RASHBA COEFFICIENT FROM THE EIGHT-BAND KANE MODEL: ONE CONDUCTION ENVELOPE, TWO VALENCE ENVELOPES

1. Conventions

- Growth axis z, in-plane wave vector (k_x, k_y), k_z = −i d/dz. Elementary charge e > 0.
- E_c(z), E_v(z): conduction edge and J = 3/2 valence edge. Both include the electrostatic potential energy U(z) of an electron.
- The split-off edge (J = 1/2) lies at E_v(z) − Δ, with Δ > 0 uniform.
- Kane coupling: ⟨S|H|X_j⟩ = P k_j, j = x, y, z, with real uniform P. The phase of |S⟩ is chosen to make P real.
- Dropped from H: the free-electron term, remote bands, strain and bulk inversion asymmetry. The valence block is then local in z.
- Sign of the Rashba term: H_R = α (σ_x k_y − σ_y k_x).

2. General statement

Let L be the orbital angular momentum (ħ = 1) on |X⟩, |Y⟩, |Z⟩. L·σ equals 1 for J = 3/2 and −2 for J = 1/2, so the projectors are

Π_3/2 = (2 + L·σ)/3, Π_1/2 = (1 − L·σ)/3.

For E above the valence edges define

a = 1/(E − E_v), b = 1/(E − E_v + Δ), β = a − b.

The valence resolvent is a Π_3/2 + b Π_1/2. With (L_j)_kl = −i ε_jkl its Cartesian elements are

G_kl = (1/3)[(2a + b) δ_kl − i β ε_klj σ_j].

Eliminating the valence amplitudes adds P² Σ k_k G_kl k_l to the conduction equation. Take the wave vector along x. The spin part is

−i (P²/3) σ_y k_x (k_z β − β k_z) = −(P²/3) β′(z) σ_y k_x,

because k_z β − β k_z = −iβ′. Averaging over the conduction envelope gives

α(E) = (P²/3) ⟨ d/dz [ 1/(E − E_v) − 1/(E − E_v + Δ) ] ⟩. (1)

Lowest order: let G be the distance from the level to the mean valence edge, and expand β to first order in the excursion of E_v from that mean. Then

α = r F_v, r = (eP²/3)[1/G² − 1/(G + Δ)²], eF_v = ⟨dE_v/dz⟩. (2)

In r the gap appears as G. Confinement energy is thereby included in it.

3. Which force counts

Let φ be a real bound envelope in a conduction band of uniform mass m:

−(ħ²/2m) φ″ + E_c φ = E φ.

Multiply by φ′ and integrate over z. The kinetic term and the E term are total derivatives and vanish, which leaves ∫ E_c φφ′ dz = 0. By parts,

⟨dE_c/dz⟩ = 0. (3)

The valence edge obeys no such balance. In a well with barrier indicator B(z) (0 in the well, 1 in the barriers) and offsets D_c, D_v > 0,

E_c = U + D_c B + const, E_v = U − D_v B + const.

Equation (3) gives ⟨B′⟩ = −⟨U′⟩/D_c. Hence

⟨dE_v/dz⟩ = (1 + ρ) ⟨U′⟩, ρ = D_v/D_c. (4)

The interface forces cancel the electric force in the conduction band and add to it in the valence band.

4. One-side doped well

Take an InGaAs/InAlAs-type model well with donors on the side z < 0, sheet density N in the single envelope φ, uniform permittivity ε_r ε_0, and no field at large positive z. Gauss's law gives the field

F(z) = (eN/ε_r ε_0) C(z), C(z) = ∫_z^∞ φ² dz′.

Since φ² = −C′, the average of C is 1/2 for any normalised φ:

⟨F⟩ = eN/(2 ε_r ε_0), ⟨U′⟩ = e⟨F⟩ > 0. (5)

Assumed parameters: N = 10¹² cm⁻², ε_r = 14, ρ = 0.4. Result:

- e⟨F⟩ = 6.46 meV/nm
- eF_v = 9.05 meV/nm

5. The smallest model

Restrict the conduction band to one envelope,

f(z) = √κ exp(−κ|z|).

This is the uniform-mass ground state of an attractive plane at z = 0. Its E_c is even and f² is even, so the mean conduction force is zero, as (3) demands. Let the valence edge be a step:

E_v = −G + δ/2 for z > 0 (side R), E_v = −G − δ/2 for z < 0 (side L), 0 < δ < 2G.

Two valence envelopes suffice. On each side f′ is proportional to f: f′ = −κf on R and f′ = +κf on L. With g_R, g_L the normalised halves of f,

f = (g_R + g_L)/√2, k_z f = iκ (g_R − g_L)/√2.

The valence block is local and constant on each side, so it does not lead out of this pair. The basis has 2 conduction states and 2 × 6 valence states: a 14 × 14 matrix, with no truncation beyond the choice of f.

Energy zero: a constant shift of E_c puts the level at E = 0 for k = 0. G is then the distance from the level to the mean valence edge.

6. Closed solution

Wave vector k along x. The valence column coupled to the conduction spinor has the (x, y, z) components

R: (P/√2)(k, 0, iκ), L: (P/√2)(k, 0, −iκ).

Contract each with its resolvent. σ_y is conserved in the folded equation, with eigenvalue s = ±1. If ε is the diagonal conduction element,

E − ε = (P²/6)(κ² + k²) Σ (2a + b) − s α(E) k, (6)

where Σ runs over the two sides, and

α(E) = (P²κ/3)(β_R − β_L). (7)

Comparison with (1): for the step, ⟨β′⟩ = −2∫ f f′ β dz = κ(β_R − β_L). Equation (7) is therefore (1) without any expansion in δ.

At E = 0 the sides have E − E_v = G ∓ δ/2 (upper sign R), and

α = (P²κδ/3) [ 1/(G² − δ²/4) − 1/((G + Δ)² − δ²/4) ]. (8)

The mean valence force is κδ = eF_v. Putting the bracket over a common denominator gives

α = r F_v / { [1 − δ²/(4G²)] [1 − δ²/(4(G + Δ)²)] }. (9)

Consequences:

- α → r F_v as δ → 0 at fixed κ, in the sense that the ratio tends to 1.
- For 0 < δ < 2G the ratio exceeds 1.
- α vanishes for Δ = 0 and for δ = 0: spin-orbit splitting and valence asymmetry are both needed.
- The mean conduction force is zero throughout, yet α is not.

7. From α to the eigenvalues

α(E) stands in an equation whose right side depends on E. Differentiating (6) at k = 0, E = 0:

dE/dk = −s Z α, Z = 1/[1 + (P²κ²/6) Σ (2a² + b²)]. (10)

Z is the conduction weight of the normalised k = 0 eigenstate, since the sum in (10) is the squared norm of its valence part per unit conduction norm. The spin splitting to first order in k is 2Zαk.

8. Numbers

Assumed parameters of the model: G = 0.8 eV, Δ = 0.3 eV, P = 0.9 eV nm, κ = 0.2 nm⁻¹. The step is fixed by κδ = eF_v, with eF_v from section 4.

- valence step: δ = 45.2 meV
- diagonal element from (6) at k = 0: ε = −36.8 meV
- coefficient: r/e = 0.199 nm²
- lowest order (2): r F_v = 1.80 meV nm
- closed form (8): α = 1.80 meV nm
- relative excess of (8) over (2): 0.0012
- conduction weight: Z = 0.959
- slope of the eigenvalue: Zα = 1.73 meV nm

Direct diagonalisation of the 14 × 14 matrix. The two highest eigenvalues are the spin-split conduction level.

k (nm⁻¹) | splitting (meV) | 2Zαk (meV)
0.001 | 0.00345 | 0.00345
0.1 | 0.333 | 0.345

At the larger k the splitting falls below the linear law. Equation (6), solved for s = +1 and s = −1 at that k, reproduces both eigenvalues, with s = +1 the lower one.

The Rashba coefficient α at E = 0 is plotted against the valence step δ, from the closed form (8) and from the lowest order r F_v with eF_v = κδ, at fixed G = 0.8 eV, Δ = 0.3 eV, P = 0.9 eV nm and κ = 0.2 nm⁻¹. At the step of the doped well, δ = 45.2 meV, the two curves practically coincide. For larger steps the closed form bends upward, away from the straight line.

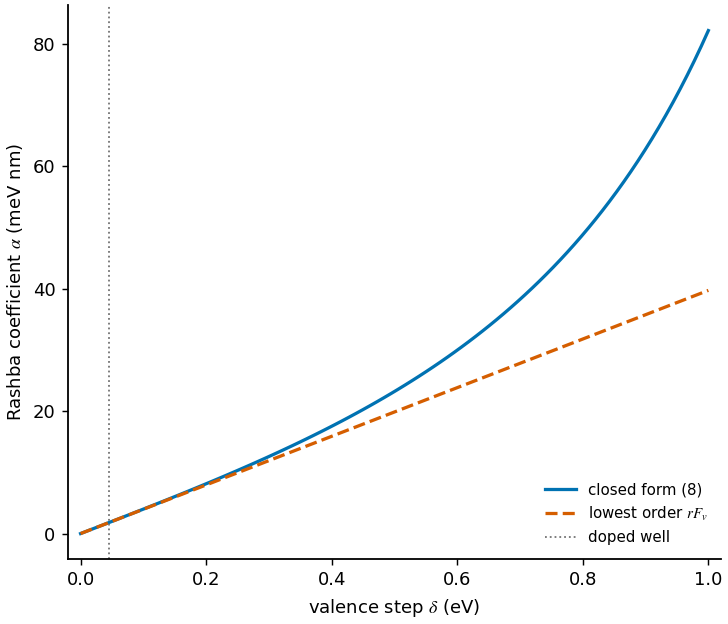

Larger steps, assumed in order to follow (9) away from the linear regime, with G and Δ unchanged:

δ (eV) | α/(r F_v)
0.2 | 1.024
0.4 | 1.103
0.8 | 1.537

9. Exercises

(a) Move the donors to the side z > 0 and mirror the boundary condition on the field. What happens to α?
Answer: ⟨U′⟩ changes sign, hence so does δ. Equation (8) is odd in δ, so α changes sign and keeps its magnitude.

(b) Let Δ → ∞ at fixed G and δ.
Answer: the split-off term in (8) drops out, and α → (P²κδ/3)/(G² − δ²/4). The J = 3/2 states alone then give the Rashba term.

(c) Suppose that E_v is rigidly parallel to E_c, so that E_v = E_c − const, with uniform mass. Find α to lowest order.
Answer: ⟨dE_v/dz⟩ = ⟨dE_c/dz⟩ = 0 by (3), so (2) gives α = 0, whatever the electric field in the well.

10. Summary

General: α is the mean gradient of a function of the valence edge, equation (1). Lowest order: α = r F_v, with the valence force and not the conduction force. Model: one conduction and two valence envelopes give (1) in the closed form (8), and the ratio (9) states how α departs from r F_v. Premises: the band set and couplings of section 1, a single conduction envelope f, a valence step with 0 < δ < 2G.